# Floating potential of an O₂⁺/O⁻ afterglow

**Data and conventions.** An oxygen resist-strip plasma has been switched off and its electrons have vanished. The remaining charge carriers are O₂⁺ (mass $m_+$ = 32 amu) and O⁻ (mass $m_-$ = 16 amu). Both have density $n$ and temperature $T$. The temperature is stated in volts, so $eT$ is the thermal energy, with $e>0$ the elementary charge. The potential $V$ of a surface is measured from the plasma, where $V=0$.

The surface is a floating patch of resist on a conducting substrate. The following premises hold throughout:

- At the plasma edge of the sheath, the ions moving towards the surface have a half-Maxwellian velocity distribution belonging to density $n$ and temperature $T$.
- The sheath is planar and collisionless, and its potential varies monotonically.
- Every arriving ion gives up its charge. The surface emits no charge and the resist does not leak.
- The substrate has a fixed potential relative to the plasma. The patch has a constant capacitance $c$ per area, and its charge is treated as continuous.
- The density and temperature stay constant, and the ion fluxes follow $V$ without delay.

The model parameters are an assumed ion temperature of 0.05 V, an assumed density of each ion of 10¹⁰ cm⁻³, an assumed resist thickness of 1000 nm and an assumed relative permittivity of 3. The numerical results below belong to this model.

## Part 1. Flux of a retarded species (4 marks)

**Question.** Find the flux of ions of mass $m$ that reaches a surface which repels them with a potential difference of magnitude $U$.

**Solution.** Let $v$ be the velocity component towards the surface. An ion arrives if $mv^2/2\ge eU$, so the lowest admitted velocity is $v_0=\sqrt{2eU/m}$. The flux is

$$
\Gamma=\int_{v_0}^{\infty}v\,n\sqrt{\frac{m}{2\pi eT}}\;e^{-mv^2/(2eT)}\,dv .
$$

Substituting $w=mv^2/(2eT)$ gives $v\,dv=(eT/m)\,dw$ and a lower limit $w=U/T$. Hence

$$
\Gamma=n\sqrt{\frac{eT}{2\pi m}}\;e^{-U/T}.
$$

For an attracted species the lower limit is $v_0=0$, because every ion that starts towards the surface arrives. Its flux is the thermal flux $n\sqrt{eT/(2\pi m)}$, whatever the attracting potential.

## Part 2. Sign and size of the floating potential (5 marks)

**Question.** Show that the net current vanishes at one potential, and find it.

**Solution.** Define the two thermal current densities as positive quantities:

$$
J_\pm=en\sqrt{\frac{eT}{2\pi m_\pm}},\qquad r=\frac{J_-}{J_+}=\sqrt{\frac{m_+}{m_-}} .
$$

Here $m_+=2m_-$, so $r=\sqrt2>1$. The net current density into the surface is

$$
j(V)=\begin{cases}J_+-J_-\,e^{V/T}, & V\le 0,\\[2pt] J_+\,e^{-V/T}-J_-, & V\ge 0.\end{cases}
$$

This function is continuous and strictly decreasing, so it has at most one zero. At $V=0$ it equals $J_+-J_-<0$, while for $V\to-\infty$ it tends to $J_+>0$. The zero therefore lies at negative $V$, where O⁻, the faster species, is retarded. Setting the first line to zero gives $e^{V_f/T}=1/r$, or

$$
V_f=-T\ln r=-\frac T2\ln\frac{m_+}{m_-}=-\frac T2\ln 2 .
$$

The density and the capacitance have dropped out. The numerical value is $V_f$ = −0.0173 V.

## Part 3. The one-node model in closed form (6 marks)

**Question.** Treat the patch as a single node with one variable, $V(t)$. Solve its charging equation for any starting potential $V_0\le0$.

**Solution.** For $V\le0$, charge conservation gives

$$
c\,\frac{dV}{dt}=J_+-J_-\,e^{V/T}.
$$

Introduce $u=e^{-V/T}$ and $\tau=cT/J_+$. Then $du/dt=-(u/T)\,dV/dt$, which turns the nonlinear equation into a linear one:

$$
\frac{du}{dt}=-\frac{u-r}{\tau}.
$$

Its solution is $u=r+(u_0-r)e^{-t/\tau}$ with $u_0=e^{-V_0/T}$. Therefore

$$
V(t)=-T\ln\!\left[r+\left(e^{-V_0/T}-r\right)e^{-t/\tau}\right].
$$

The bracket is a weighted mean of $r$ and $u_0$ with non-negative weights. Since $r>1$ and $u_0\ge1$, the bracket is never below 1. Hence $V(t)\le0$ at all times, and the branch of $j(V)$ used in the derivation remains the right one.

For $t\to\infty$ the bracket tends to $r$, and $V$ tends to $-T\ln r=V_f$ from every starting potential $V_0\le0$.

The time needed to pass from $V_0$ to a potential $V_1$ between $V_0$ and $V_f$ follows by inversion:

$$
t=\tau\ln\frac{e^{-V_0/T}-r}{e^{-V_1/T}-r}.
$$

## Part 4. Numbers for the node (5 marks)

**Question.** Evaluate the time constant. Follow the patch from $V_0=0$ and from an assumed residual potential of magnitude 0.5 V and negative sign.

**Solution.** The film is a plane capacitor with $c=\varepsilon_r\varepsilon_0/d$. The intermediate values are:

- $c$ = 2.66 × 10⁻⁵ F/m²
- $J_+$ = 0.248 A/m²
- $J_-$ = 0.351 A/m²
- $\tau=cT/J_+$ = 5.35 × 10⁻⁶ s

The closed solution gives the following potentials.

| $t/\tau$ | $V$ in V, start at zero | $V$ in V, residual start |
|---:|---:|---:|
| 0 | 0 | −0.500 |
| 1 | −0.0116 | −0.450 |
| 5 | −0.0172 | −0.250 |
| 10 | −0.0173 | −0.0441 |
| 20 | −0.0173 | −0.0173 |

In the first column of potentials, surplus O⁻ charges the patch negatively. In the second, the patch starts below $V_f$, O⁻ is strongly retarded, and O₂⁺ removes the residual negative charge.

From the residual start the potential climbs almost in a straight line and bends over only close to $V_f$. The figure shows the closed solution for both starting potentials, 0 and −0.500 V, against $t/\tau$ at the fixed temperature $T$ = 0.05 V. On this scale the curve that starts at zero makes only a small step down to the same resting potential.

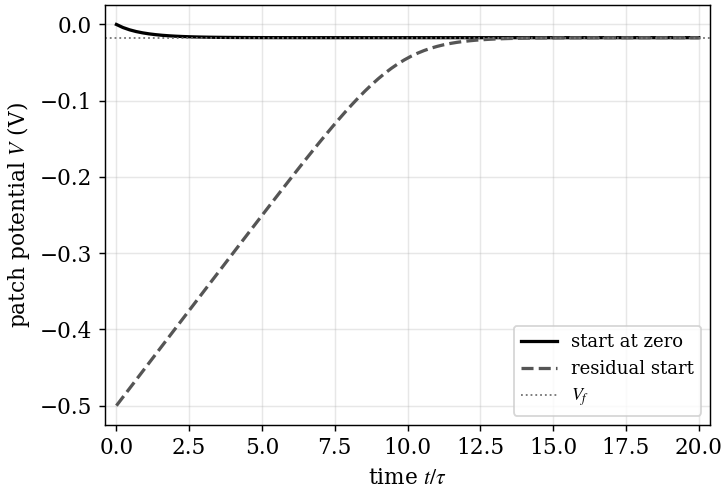

As a measure of the second process, take the time to reach $V_1=2V_f$. There $e^{-V_1/T}=r^2$, so

$$
t_1=\tau\ln\frac{e^{-V_0/T}-r}{r^2-r}.
$$

This gives $t_1$ = 5.64 × 10⁻⁵ s.

Relative to its charge at $V=0$, the patch at $V_f$ carries a surplus of $c|V_f|/e$ negative elementary charges per area, which is 2.87 × 10⁸ cm⁻².

## Part 5. Comparison with the general statement (4 marks)

**Question.** Compare the resting point of the node with the statement

$$
|V_f|=\frac T2\left|\ln\frac{m_+}{m_-}\right|
$$

for singly charged ions of equal density and temperature.

**Solution.** For $m_+>m_-$ the node comes to rest at $-T\ln r$, and $\ln r=\tfrac12\ln(m_+/m_-)$. This is the general statement with a negative sign.

For $m_+<m_-$ the positive ions are faster. Now $J_+>J_-$, so the zero of $j(V)$ lies on its second branch:

$$
J_+\,e^{-V_f/T}=J_-\quad\Longrightarrow\quad V_f=\frac T2\ln\frac{m_-}{m_+}>0 .
$$

For equal masses $j(0)=0$ and $V_f=0$. All three cases are contained in

$$
V_f=\frac T2\ln\frac{m_-}{m_+},
$$

whose magnitude is the general statement. The surface takes the sign of the lighter ion.

For O₂⁺ and O⁻ the magnitude is $\tfrac12\ln2$ = 0.347 in units of $T$. At this potential the retarded current density $J_-e^{V_f/T}$ is 0.248 A/m², equal to the value of $J_+$ in Part 4.

## Part 6. Two nodes: the transient charging difference (6 marks)

**Question.** Two separate patches face the same plasma and start at $V=0$. Patch A has the resist thickness used above. Patch B is twice as thick. The patches exchange no charge, have no mutual capacitance, and each has its own planar sheath. Find the largest potential difference between them.

**Solution.** Doubling the thickness halves $c$ and hence $\tau$. With $y=e^{-t/\tau}$ for patch A, the corresponding factor for patch B is $y^2$. The solution of Part 3 gives

$$
V_A-V_B=T\ln\frac{r-(r-1)y^2}{r-(r-1)y},\qquad 0<y\le1 .
$$

For $0<y<1$ we have $y^2<y$, so the difference is positive: patch B becomes negative sooner. It vanishes at the start, $y=1$, and in the limit $y\to0$ of long times. Setting the derivative of the logarithm to zero yields

$$
(r-1)y^2-2ry+r=0 .
$$

The roots are $(r\pm\sqrt r)/(r-1)$. The upper root exceeds 1, so the maximum lies at the lower root:

$$
y_*=\frac{r-\sqrt r}{r-1}=\frac{\sqrt r}{1+\sqrt r}.
$$

Insertion makes the numerator $2r/(1+\sqrt r)$ and the denominator $\sqrt r$. The largest difference is therefore

$$
\Delta V_{\max}=T\ln\frac{2\sqrt r}{1+\sqrt r}.
$$

It occurs at $t_*=\tau\ln(1+1/\sqrt r)$. The values are $\Delta V_{\max}$ = 0.00414 V and $t_*$ = 3.27 × 10⁻⁶ s.

Since $r>1$, the fraction $2/(1+\sqrt r)$ is below 1. Thus $\Delta V_{\max}<T\ln\sqrt r=|V_f|/2$. The two patches never differ by as much as half the floating potential, and the difference disappears as both approach the same $V_f$.

## Part 7. Comparison with an electron sheath (5 marks)

**Question.** Find the floating potential of the same surface in a glow of electrons and O₂⁺ without negative ions. The electron temperature is an assumed 3 V.

**Solution.** The premises for the glow are Maxwellian electrons of temperature $T_e$ in volts, ions that start from rest, and a collisionless quasineutral presheath. The ions enter the sheath at the Bohm speed $\sqrt{eT_e/m_+}$. Energy conservation sets the presheath drop:

$$
e\,\Delta V=\frac{m_+}{2}\,\frac{eT_e}{m_+}\quad\Longrightarrow\quad\Delta V=\frac{T_e}{2}.
$$

With plasma density $n_e$, the Boltzmann relation gives a density $n_e e^{-1/2}$ at the sheath edge. Flux balance at the surface reads

$$
n_e e^{-1/2}\sqrt{\frac{eT_e}{m_+}}=n_e\sqrt{\frac{eT_e}{2\pi m_e}}\;e^{V_e/T_e},
$$

where $m_e$ is the electron mass. Solving for the floating potential,

$$
V_e=-\frac{T_e}{2}\left[1+\ln\frac{m_+}{2\pi m_e}\right].
$$

This gives $V_e$ = −15.2 V, or a magnitude of 5.07 in units of $T_e$. The ratio to the ion-ion value separates into two factors:

$$
\frac{|V_e|}{|V_f|}=\frac{T_e}{T}\cdot\frac{1+\ln\!\left[m_+/(2\pi m_e)\right]}{\ln(m_+/m_-)} .
$$

The temperature factor is 60 and the mass factor is 14.6; their product is 877. The floating potential of the ion-ion afterglow is thus near zero on the scale of the electron sheath for two reasons: the carriers are colder, and the masses of the two ions differ by a factor of 2 instead of the factor $m_+/m_e$ = 5.83 × 10⁴.